The four series in Fig. 1 differ in the number of sites $N$ of the periodic cell and in the number $z$ of distinct neighbours in the shell examined. Both can be recovered from the curves. The plateau gives $N$. The shells examined contain none of an atom's own periodic images, so every neighbour is a different site, and at fixed composition the other sites are slightly richer in the opposite species. This shifts the mean short-range order parameter $\alpha$ to $-1/(N-1)$ in every such shell, and averaging cannot remove the shift. Series Q and R merge at the right edge near 0.0094, which gives $N\approx107$. Cubic fcc cells hold $4n^3$ sites, with $n$ an integer, so both series belong to $N=108$.

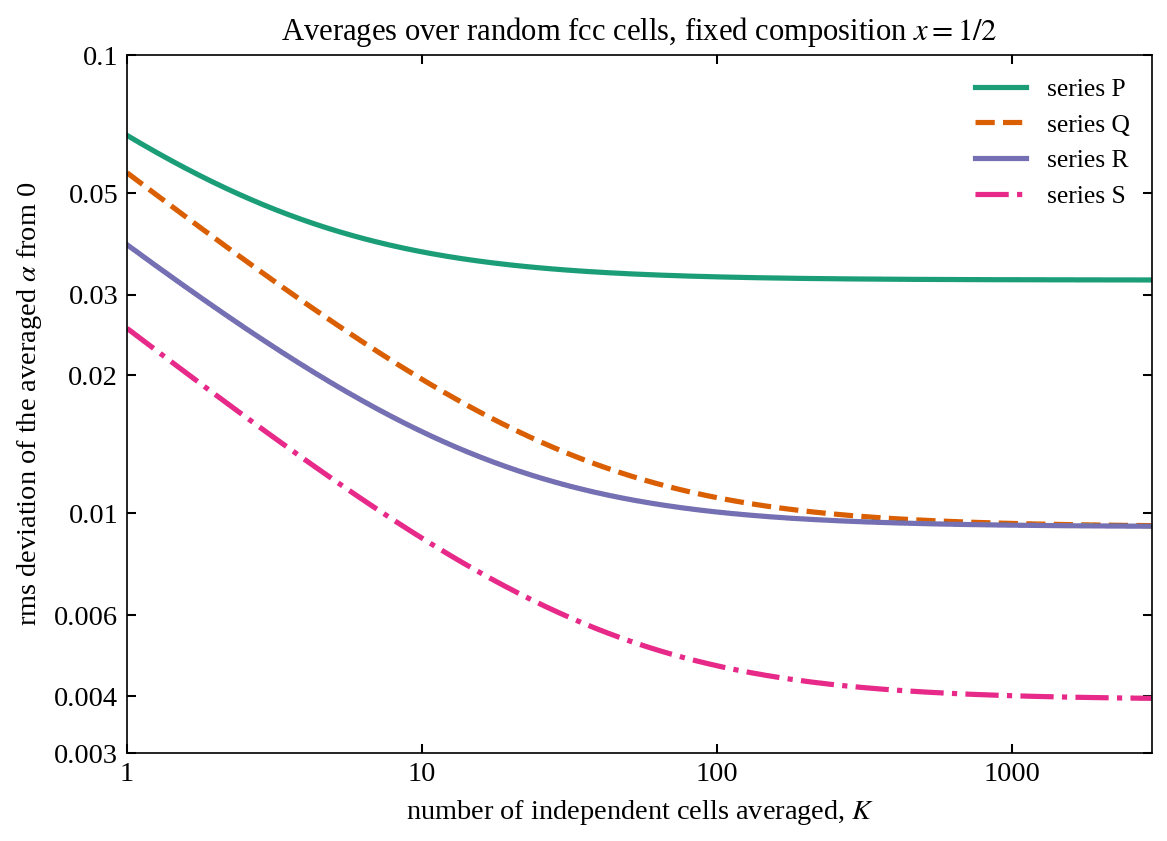

**Figure 1.** Root-mean-square deviation of $\alpha$ from zero, its value in the infinite random alloy, after averaging over $K$ independent cells. Cubic fcc cells are filled at random with exactly half the sites of each species. Curves are evaluated from the exact mean and variance of $\alpha$; both axes are logarithmic.

The bend gives $z$. Shift and random scatter add in squares, so they are equal where a curve stands $\sqrt2$ above its plateau, here at 0.013. For $z$ well below $N$, this happens at

$$K^*\approx\frac{2N}{z}-2,\qquad\text{so}\qquad z\approx\frac{2N}{K^*+2}.$$

Series R passes this height at $K\approx16$, hence $z\approx216/18=12$. The crossing of the dashed curve at the same height, inserted in the same formula, yields half as many neighbours, as in the second fcc shell. The left edge, where scatter dominates, supports this: Q starts about 1.4 times as high as R, as expected if the scatter varies roughly as $1/\sqrt z$. Series P and S, treated likewise, also give $z\approx12$, in the next smaller and next larger cubic cells. The curves reveal only the number of neighbours, not their distance: for R, the first and fourth shells, with twelve each, would give the same line.